Student: An arrayed waveguide grating is supposed to move its focus by dx/dλ = f m n_g/(n_s d n_c). That is a length per length. What can dimensional analysis say about it?

Lecturer: That it depends on indices and ratios of lengths. The powers come from the phase, so fix the model first. An odd number N of lossless, uncoupled, single-mode arms, numbered j = −(N−1)/2, …, (N−1)/2, have lengths L₀ + jΔL and effective index n_c(λ), with λ the vacuum wavelength. They are fed in phase, with equal amplitudes and one polarisation. They radiate into a slab of effective index n_s(λ) from an arc of radius f, the focal length. Primes mean d/dλ. An index without an argument is its value at the centre wavelength λ₀, where n_c ΔL = mλ₀ with integer order m.

Student: And where is x measured?

Lecturer: Put the central aperture at the origin and point the z axis at the arc's centre. With pitch d, aperture j sits at y = jd, z = f − √(f² − y²). Observe at (−r sin θ, r cos θ) with r = f cos θ, so that positive θ points toward the shorter arms. These points form the Rowland circle, of diameter f, and the arc length along it from the axis is x = fθ. Since y² + z² = 2fz, the distance ρ from aperture to observer obeys

ρ² = (r + y sin θ)² + z² sin²θ.  (1)

Take |y| ≪ r and drop the last term for now. The phase step between neighbouring arms is then ψ = 2π[n_c(λ)ΔL + n_s(λ)d sin θ]/λ. The focus lies at ψ = 2πm:

n_s(λ) d sin θ = mλ − n_c(λ)ΔL.  (2)

Student: I see phase indices there and no group index.

Lecturer: Differentiate:

dθ/dλ = [m − ΔL n_c′(λ) − d n_s′(λ) sin θ]/[n_s(λ) d cos θ].  (3)

At λ₀ the angle is zero and ΔL = mλ₀/n_c. The numerator becomes m n_g/n_c, where n_g = n_c − λ₀n_c′ is the group index of the arms. So the angular and linear dispersions at the centre are

dθ/dλ = m n_g/(n_s d n_c),  dx/dλ = f m n_g/(n_s d n_c).  (4)

Student: You kept the dispersion of the arms and lost that of the slab. Isn't that inconsistent?

Lecturer: The slab term in (3) carries sin θ and vanishes on the axis. It returns at the next order. To see that, introduce the detuning ε = (λ − λ₀)/λ₀, the ratio g = n_g/n_c, the group order M = mg and the pitch in slab wavelengths, p = n_s d/λ₀. Let the model's indices be

n_c(λ) = n_c[1 + (1 − g)ε + κε²/2],  n_s(λ) = n_s(1 − σε),

with constant κ and σ. Equation (2) becomes

sin θ = θ₁(1 − κε/(2g))/(1 − σε),  θ₁ = Mε/p.  (5)

To first order, order, pitch and detuning act through the single variable θ₁, and dx/dλ = (f/λ₀)(M/p).

Student: Give me numbers.

Lecturer: Take a model silicon nitride array centred at 850 nm. All its other parameters are assumed, so the results are the model's: n_c = 1.75, n_g = 2.05, n_s = 1.85, κ = 0.1, σ = 0.1, d = 2 µm, f = 500 µm, m = 60 and N = 101. Then ΔL = 29.1 µm, M = 70.3 and p = 4.35. The dispersions are 0.0190 rad/nm and 9.50 µm per nm. Replacing n_g by n_c would make both too small by 14.6 percent.

Student: How far from the centre can I trust a straight line?

Lecturer: Expand (5), including the arcsine, for small ε and θ₁:

θ = θ₁[1 + bε + σbε² + θ₁²/6 + …],  b = σ − κ/(2g).  (6)

The term bε is chromatic: slab dispersion competes with the curvature of the arm index. The term θ₁²/6 is geometric. Here b = 0.0573, and σbε² is 1.3 × 10⁻⁴ times the geometric term. The chromatic and geometric terms have equal size at

|ε| = 6|b|p²/M²,

which is 1.12 nm from the centre. Closer in, the chromatic correction leads; farther out, the geometric one does.

Expansion (6) splits the departure from a straight line into these two terms, and the plot compares them with θ/θ₁ − 1 from the full equation (5), for wavelengths above λ₀ at fixed M = 70.3 and p = 4.35. On logarithmic axes the full curve bends from the chromatic line, of slope 1, to the geometric line, of slope 2. Where the two lines cross, 1.12 nm from the centre, the total correction is only 0.015 percent.

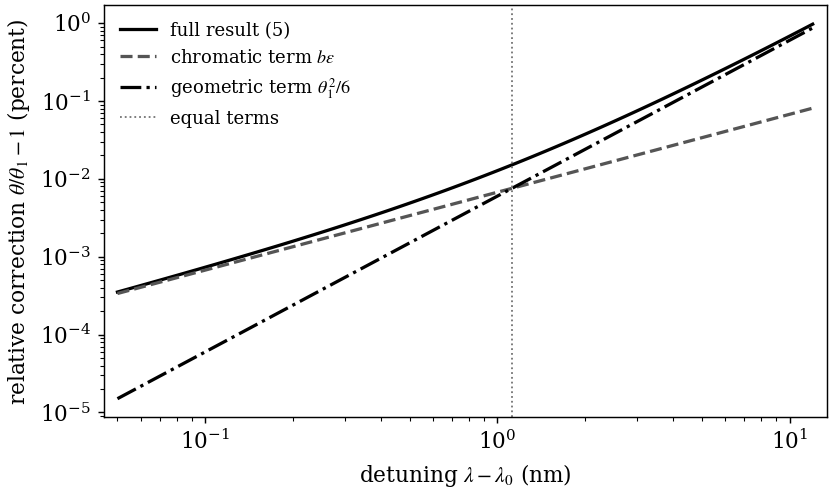

Student: Then I'll raise m and get as much dispersion as I like.

Lecturer: You pay in spectral range. On the axis, ψ has fallen by 2πq when Mε − mκε²/2 = q(1 + ε). For |q| ≪ M, iteration gives

ε = q/M + a(q/M)² + …,  a = 1 + κ/(2g).  (7)

The neighbouring orders reach the axis at q = ±1. For large M the free spectral range is therefore λ₀/M = 12.1 nm, with relative corrections ±a/M. Including them, the neighbours arrive 12.3 nm above and 11.9 nm below the centre. The two terms of (7) become equal at M = a = 1.04, so the symmetric range is a large-order result. At the other extreme, m = 0, the arms are equal and (2) leaves the focus on the axis at every wavelength.

Student: With a narrower range, does the linearity at least improve?

Lecturer: Up to a point. Define the band edge by ε = 1/(2M), where θ₁ = 1/(2p). The chromatic correction there is b/(2M), but the geometric one is 1/(24p²), independent of the order. They cross at M = 12|b|p² = 13.0. Our array is on the geometric side, with 0.041 percent chromatic against 0.22 percent geometric. Its edge focus lies 0.15 µm beyond the linear prediction of 57.4 µm.

Student: Then I'll shrink the pitch. The dispersion goes as 1/p, and the spectral range doesn't contain p.

Lecturer: But the geometric correction grows as 1/p². At λ₀ the neighbouring orders lie at sin θ = ±1/p. For large p their distance from the axis is

X = f arcsin(1/p) = (f/p)[1 + 1/(6p²) + …],

here 116 µm. The leading term f/p is the linear dispersion times the free spectral range. At p = 1 these orders graze the array, and below it they do not propagate. For p ≪ M, the working order itself reaches sin θ = 1 near ε = p/M, which is inside the band when p is below about 1/2. Equation (3) diverges there as 1/cos θ, but r shrinks to zero as well, violating our premise |y| ≪ r.

Student: That leaves f. A longer slab spreads the wavelengths farther apart, so surely it resolves them better.

Lecturer: Sum the N equal phasors. The amplitude is proportional to sin(Nψ/2)/sin(ψ/2), whose first zero lies 2π/N from the peak in ψ. For Np ≫ 1 that is a distance f/(Np) = 1.14 µm, so the spot grows with f just as the separation does. Define the resolution δλ as the detuning that puts this zero on the axis. Equation (7) with q = 1/N gives

δλ = λ₀/(NM) = 0.120 nm,

with relative correction a/(NM). The focal length has cancelled, and to leading order one free spectral range holds N such intervals.

Student: Then why not make f tiny?

Lecturer: Because of the term we dropped from (1). For small y/r it adds y⁴ sin²θ/(8f³ cos θ) to the path. Take the outermost aperture, at distance Y = (N − 1)d/2 from the axis, and the band edge, sin θ ≈ 1/(2p), with cos θ ≈ 1. Multiplying by 2πn_s/λ₀ gives the phase error

Φ ≈ [π(N − 1)/(32p)](Y/f)³.  (8)

With Y/f = 0.200, this is 0.018 rad, while the unexpanded distance gives 0.019 rad at the worse end of the array. For an assumed tolerance Φ₀ = 0.1 rad, (8) puts the crossover at

f = Y[π(N − 1)/(32pΦ₀)]^(1/3) = 283 µm.

At fixed pitch and tolerance this shortest focal length grows as (N − 1)^(4/3). Above it, f sets the scale of the image, with dx/dλ proportional to fm/d, while m fixes the spectral range and the product Nm fixes the resolution.